\section*{Permeability against resonance frequency in a planar hexaferrite}

The permeability of a magnet grows when its magnetisation turns easily, while its resonance frequency grows when the magnetisation is held stiffly. This guide derives how much of both a magnet can have, first for grains with an easy plane or an easy axis, and then for thin films. At each line marked \textbf{Predict}, stop and write down an answer before reading on.

\subsection*{The problem}

The setting is a model planar hexaferrite with the formula of Co$_2$Z, Ba$_3$Co$_2$Fe$_{24}$O$_{41}$. All its magnetic constants are assumed parameters of the model:
\begin{itemize}
\item saturation magnetisation $M_s$, with $\mu_0M_s=0.34$ T;
\item out-of-plane stiffness field $H_\theta$, with $\mu_0H_\theta=1.2$ T;
\item in-plane stiffness field $H_\phi$, with $\mu_0H_\phi=12$ mT;
\item $g$ factor $g=2$.
\end{itemize}
The field $H_\theta$ resists rotation of the magnetisation out of the easy plane, which is normal to the crystal's $c$ axis. The field $H_\phi$ resists rotation within that plane.

Find the following.
\begin{enumerate}
\item[(a)] The initial permeability $\mu_i$ and the resonance frequency $f_r$ of a polycrystal with randomly oriented grains.
\item[(b)] The resonance frequency of a random polycrystal of uniaxial grains with the same $M_s$ and the same $\mu_i$.
\item[(c)] The permeability of the planar ferrite when all $c$ axes are parallel, the easy directions are random within the common plane, and the drive field lies in that plane.
\item[(d)] The permeability and resonance frequency of a single-domain film of the planar ferrite, with its $c$ axis along the film normal. The drive lies in the film plane, perpendicular to the magnetisation at rest.
\item[(e)] The in-plane anisotropy field $H_k$ and the permeability of a model soft metal film for an on-chip inductor. Its magnetisation $M_f$ has the assumed value $\mu_0M_f=1.5$ T, its $g$ factor is assumed to be the same, and it must resonate at 3 GHz when driven along its in-plane hard axis.
\end{enumerate}

\textbf{Conventions and premises.} SI units are used, $\mu$ is a relative permeability, and $\gamma=g\mu_B/\hbar$ is positive. Each grain or film is uniformly magnetised, domain walls do not move, and damping is left out. The drive is weak, so the response is linear. In the polycrystals, dipolar fields are left out: each grain feels the drive and its own anisotropy. The films are thin and laterally extended, so their demagnetising factor is 1 along the normal and 0 in the plane.

\subsection*{Step 1: one grain, two stiffnesses}

Let the magnetisation of a grain rest along $x$, an easy direction in its easy plane. Let $y$ be the other in-plane direction and $z$ the $c$ axis. A small rotation gives $\mathbf M=M_s(1,u_y,u_z)$ to first order. With a weak drive field $\mathbf h$, the energy density is, up to a constant and to second order in small quantities,
\begin{equation}
w=\mu_0M_s\left[\tfrac12H_\phi u_y^2+\tfrac12H_\theta u_z^2-h_yu_y-h_zu_z\right].
\label{energy}
\end{equation}
The effective field is minus the gradient of $w$ with respect to $(u_y,u_z)$, divided by $\mu_0M_s$:
\begin{equation}
\mathbf H_{\mathrm{eff}}=(0,\;h_y-H_\phi u_y,\;h_z-H_\theta u_z).
\end{equation}
Insert it into the undamped Landau--Lifshitz equation $\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\mathrm{eff}}$ and keep first-order terms:
\begin{equation}
\dot u_y=\gamma\mu_0(h_z-H_\theta u_z),\qquad
\dot u_z=\gamma\mu_0(H_\phi u_y-h_y).
\label{motion}
\end{equation}

\textbf{Predict.} The two stiffnesses are unequal. Does the free oscillation frequency follow the softer one, the stiffer one, or a mean of the two?

Set the drive to zero and differentiate the first equation. Then $\ddot u_y=-(\gamma\mu_0)^2H_\theta H_\phi u_y$, so the geometric mean decides:
\begin{equation}
f_r=\frac{\gamma\mu_0}{2\pi}\sqrt{H_\theta H_\phi}.
\label{fr}
\end{equation}

For a static drive, both time derivatives in \eqref{motion} vanish. The susceptibilities are therefore
\begin{equation}
\chi_{xx}=0,\qquad \chi_{yy}=\frac{M_s}{H_\phi},\qquad \chi_{zz}=\frac{M_s}{H_\theta}.
\label{chi}
\end{equation}
The first one vanishes because a field along $\mathbf M$ exerts no torque on it. The soft direction sets $\chi_{yy}$ by itself, whereas the frequency also contains the stiff direction. This difference is what a planar ferrite exploits.

\subsection*{Step 2: random grains, part (a)}

Let $\mathbf n$ be the direction of the drive in the axes of one grain. The change in the magnetisation component along the drive, divided by the drive amplitude, is $\chi_{yy}n_y^2+\chi_{zz}n_z^2$.

\textbf{Predict.} What is the average of $n_y^2$ over random orientations?

The three averages $\langle n_x^2\rangle$, $\langle n_y^2\rangle$ and $\langle n_z^2\rangle$ are equal, and they add up to 1. Each one is $1/3$, which gives
\begin{equation}
\mu_i-1=\frac{M_s}{3}\left(\frac1{H_\phi}+\frac1{H_\theta}\right).
\label{murandom}
\end{equation}
Multiplication by \eqref{fr} yields the planar form of the limit:
\begin{equation}
(\mu_i-1)f_r=\frac{f_M}{3}\left(\sqrt{\frac{H_\theta}{H_\phi}}+\sqrt{\frac{H_\phi}{H_\theta}}\right),
\qquad f_M=\frac{\gamma\mu_0M_s}{2\pi}.
\label{planar}
\end{equation}

Now the numbers. The conversion factor from induction to frequency is
\begin{equation}
\frac{\gamma}{2\pi}=\frac{g\mu_B}{h}=27.99\ \mathrm{GHz/T},
\end{equation}
where $h$ without an index is Planck's constant. Hence
\begin{equation}
f_M=27.99\ \mathrm{GHz/T}\times 0.34\ \mathrm{T}=9.52\ \mathrm{GHz}.
\end{equation}
The geometric mean of the two stiffness inductions is 120 mT, so that
\begin{equation}
f_r=27.99\ \mathrm{GHz/T}\times 0.120\ \mathrm{T}=3.36\ \mathrm{GHz}.
\end{equation}
In \eqref{murandom} the factors $\mu_0$ cancel, and the teslas with them:
\begin{equation}
\mu_i-1=\frac{0.34\ \mathrm{T}}{3}\left(\frac1{0.0120\ \mathrm{T}}+\frac1{1.2\ \mathrm{T}}\right)=9.54.
\end{equation}
The answer to (a) is $\mu_i=10.5$ and $f_r=3.36$ GHz. Their product $(\mu_i-1)f_r$ is 32.0 GHz.

\subsection*{Step 3: the uniaxial rival, part (b)}

A uniaxial grain has an easy axis $x$ and the same stiffness field $H_A$ for both transverse directions. Equations \eqref{energy} to \eqref{planar} still hold, with $H_\theta=H_\phi=H_A$.

\textbf{Predict.} Someone doubles $H_A$ to raise the frequency. What happens to the product $(\mu_i-1)f_r$?

The frequency doubles and $\mu_i-1$ halves, so the product stays put. With equal fields, the bracket in \eqref{planar} equals 2, and Snoek's limit follows:
\begin{equation}
(\mu_i-1)f_r=\frac23\,\frac{\gamma\mu_0M_s}{2\pi}.
\label{snoek}
\end{equation}
The anisotropy has dropped out. For the uniaxial polycrystal that matches the permeability found in (a),
\begin{equation}
f_r^{\mathrm{uni}}=\frac{2f_M}{3(\mu_i-1)}=\frac{2\times 9.52\ \mathrm{GHz}}{3\times 9.54}=0.665\ \mathrm{GHz}.
\end{equation}
This is the answer to (b).

\textbf{Predict.} Could some ratio $r=H_\theta/H_\phi$ make the planar ferrite worse than its uniaxial rival?

Divide \eqref{planar} by \eqref{snoek} to obtain the gain:
\begin{equation}
G=\frac12\left(\sqrt r+\frac1{\sqrt r}\right)=1+\frac12\left(r^{1/4}-r^{-1/4}\right)^2.
\end{equation}
The squared term cannot be negative, so no ratio makes it worse. The gain is 1 at $r=1$ and larger for every other positive $r$. Here $r=100$ and $G=5.05$, which is also the ratio of the two resonance frequencies at equal permeability.

\subsection*{Step 4: aligned planes, part (c)}

Let all $c$ axes be parallel and let the drive lie in the common easy plane. Each grain now has $n_z=0$.

\textbf{Predict.} Which fraction replaces $1/3$ in front of $M_s/H_\phi$?

Two equal averages, $\langle n_x^2\rangle$ and $\langle n_y^2\rangle$, now share the total of 1. Each is $1/2$. The frequency \eqref{fr} belongs to the single grain and does not change. Therefore
\begin{equation}
\mu_i-1=\frac{M_s}{2H_\phi},\qquad
(\mu_i-1)f_r=\frac12\,\frac{\gamma\mu_0M_s}{2\pi}\sqrt{\frac{H_\theta}{H_\phi}}.
\label{aligned}
\end{equation}
The prefactor $1/2$ thus belongs to parallel easy planes, and $1/3$ to random ones. With the data,
\begin{equation}
\mu_i-1=\frac{0.34\ \mathrm{T}}{2\times 0.0120\ \mathrm{T}}=14.2.
\end{equation}
The answer to (c) is $\mu_i=15.2$, and the product rises to 47.6 GHz.

\textbf{Predict.} Reduce $H_\phi$ to a quarter of its value and keep $H_\theta$. What happens to $f_r$, to $\mu_i-1$ and to their product?

By \eqref{fr} the frequency halves, to 1.68 GHz. By \eqref{aligned} $\mu_i-1$ grows fourfold, to 56.7, and the product doubles, to 95.2 GHz. The quantity that has not moved is $(\mu_i-1)f_r^2$. It leads straight to the film.

\subsection*{Step 5: the planar ferrite as a film, part (d)}

A single-domain film needs no average over orientations. For a drive $h_y$ at angular frequency $\omega$, the solution of \eqref{motion} is
\begin{equation}
\chi_{yy}(\omega)=\frac{(\gamma\mu_0)^2M_sH_z}{\omega_r^2-\omega^2},\qquad
\omega_r=\gamma\mu_0\sqrt{H_yH_z},
\label{dynamic}
\end{equation}
where $H_y$ and $H_z$ denote the total in-plane and out-of-plane stiffness fields.

\textbf{Predict.} When $\mathbf M$ tips out of the film plane, what does its own dipolar field do?

It opposes the tipping. The demagnetising field is $-M_su_z$ along the normal, which adds $\tfrac12\mu_0M_s^2u_z^2$ to the energy density. The out-of-plane stiffness therefore grows to $H_z=H_\theta+M_s$, while $H_y=H_\phi$ stays. At $\omega=0$, \eqref{dynamic} gives
\begin{equation}
(\mu-1)f_r^2=\left(\frac{\gamma\mu_0}{2\pi}\right)^2M_s(M_s+H_\theta).
\label{filmferrite}
\end{equation}
The in-plane stiffness has cancelled. The separate values are
\begin{equation}
\mu-1=\frac{M_s}{H_\phi}=\frac{0.34\ \mathrm{T}}{0.0120\ \mathrm{T}}=28.3,
\end{equation}
\begin{equation}
f_r=27.99\ \mathrm{GHz/T}\times\sqrt{0.0120\ \mathrm{T}\times 1.54\ \mathrm{T}}=3.81\ \mathrm{GHz}.
\end{equation}
The answer to (d) is $\mu=29.3$ and $f_r=3.81$ GHz. The film shape has raised the frequency by the factor $\sqrt{1+M_s/H_\theta}=1.13$.

\subsection*{Step 6: a soft film for a chip, part (e)}

The metal film has a uniaxial anisotropy with its easy axis $x$ in the film plane. Its anisotropy energy resists both transverse rotations with the same field $H_k$.

\textbf{Predict.} What are $H_y$ and $H_z$ now?

They are $H_y=H_k$ and $H_z=H_k+M_f$. The static value of \eqref{dynamic}, with $M_f$ in place of $M_s$, becomes
\begin{equation}
(\mu-1)f_r^2=\left(\frac{\gamma\mu_0M_f}{2\pi}\right)^2\left(1+\frac{H_k}{M_f}\right).
\label{film}
\end{equation}
For $H_k\ll M_f$ the bracket tends to 1, and the soft-film law is
\begin{equation}
(\mu-1)f_r^2\simeq\left(\frac{\gamma\mu_0M_f}{2\pi}\right)^2.
\label{soft}
\end{equation}

The required frequency fixes $H_k$. Define the induction $b=2\pi f_r/\gamma$:
\begin{equation}
b=\frac{3\ \mathrm{GHz}}{27.99\ \mathrm{GHz/T}}=0.107\ \mathrm{T}.
\end{equation}
The resonance condition is $\mu_0H_k(\mu_0H_k+\mu_0M_f)=b^2$. Its positive root is
\begin{equation}
\mu_0H_k=-\frac{\mu_0M_f}{2}+\sqrt{\frac{(\mu_0M_f)^2}{4}+b^2}=7.62\ \mathrm{mT}.
\end{equation}
The permeability then follows from
\begin{equation}
\mu-1=\frac{\mu_0M_f}{\mu_0H_k}=\frac{1500\ \mathrm{mT}}{7.62\ \mathrm{mT}}=197.
\end{equation}
The answer to (e) is $\mu_0H_k=7.62$ mT and $\mu=198$.

\textbf{Predict.} Was the soft-film law good enough here?

Compare \eqref{film} with \eqref{soft}: at the required frequency, the full $\mu-1$ exceeds the soft-film value by the fraction $H_k/M_f$, which is 0.51 percent.

\subsection*{Results side by side}

\begin{center}
\begin{tabular}{lccc}
Model medium & $\mu$ & $f_r$ (GHz) & $(\mu-1)f_r$ (GHz)\\
\hline
Uniaxial, random & 10.5 & 0.665 & 6.34\\
Planar, random & 10.5 & 3.36 & 32.0\\
Planar, aligned & 15.2 & 3.36 & 47.6\\
Planar ferrite film & 29.3 & 3.81 & 108\\
Soft metal film & 198 & 3 & 591
\end{tabular}
\end{center}

In the uniaxial polycrystal, permeability and frequency trade one for one, because a single field controls both. In the planar ferrite and in the films, a second and stiffer direction lifts the frequency while the soft direction supplies the permeability.

At equal resonance frequency, the soft metal film has the highest permeability and the uniaxial polycrystal the lowest, as the plot of the static $\mu-1$ against $f_r$ shows. Along each curve only the anisotropy field $H_A$, $H_\phi$ or $H_k$ varies, while $\mu_0M_s=0.34$ T, $\mu_0H_\theta=1.2$ T for the planar ferrite, $\mu_0M_f=1.5$ T and $g=2$ are held fixed. The uniaxial curve falls as $1/f_r$ and the other four fall more steeply, nearly as $1/f_r^2$, so the advantage of a second, stiffer direction is largest at low frequency.

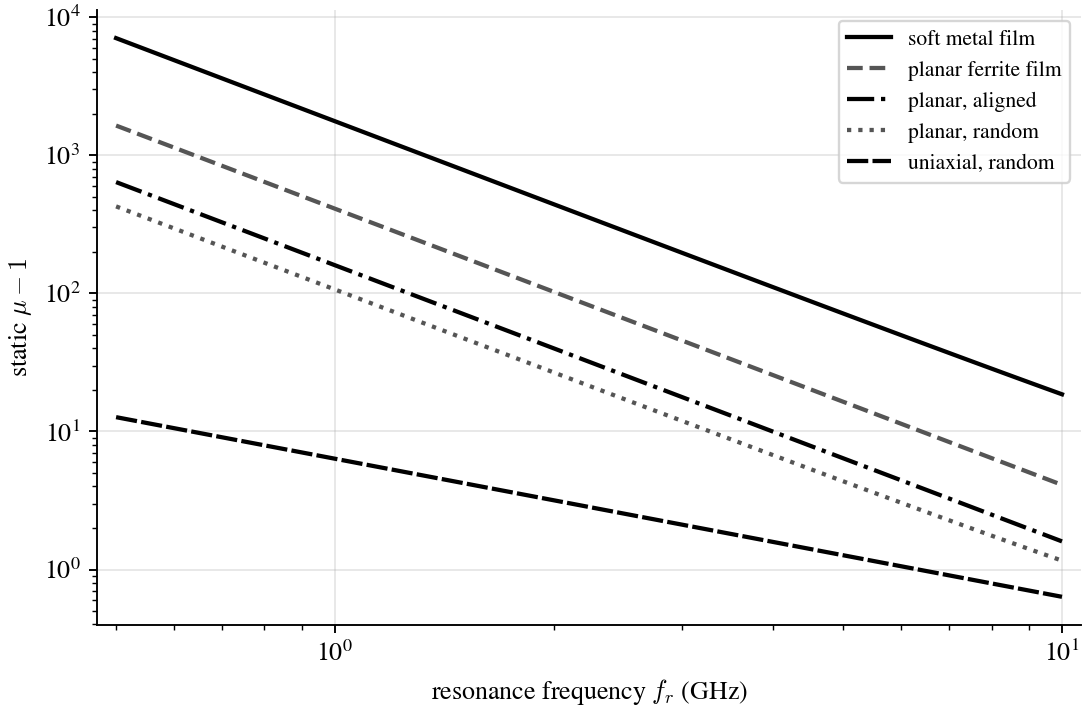

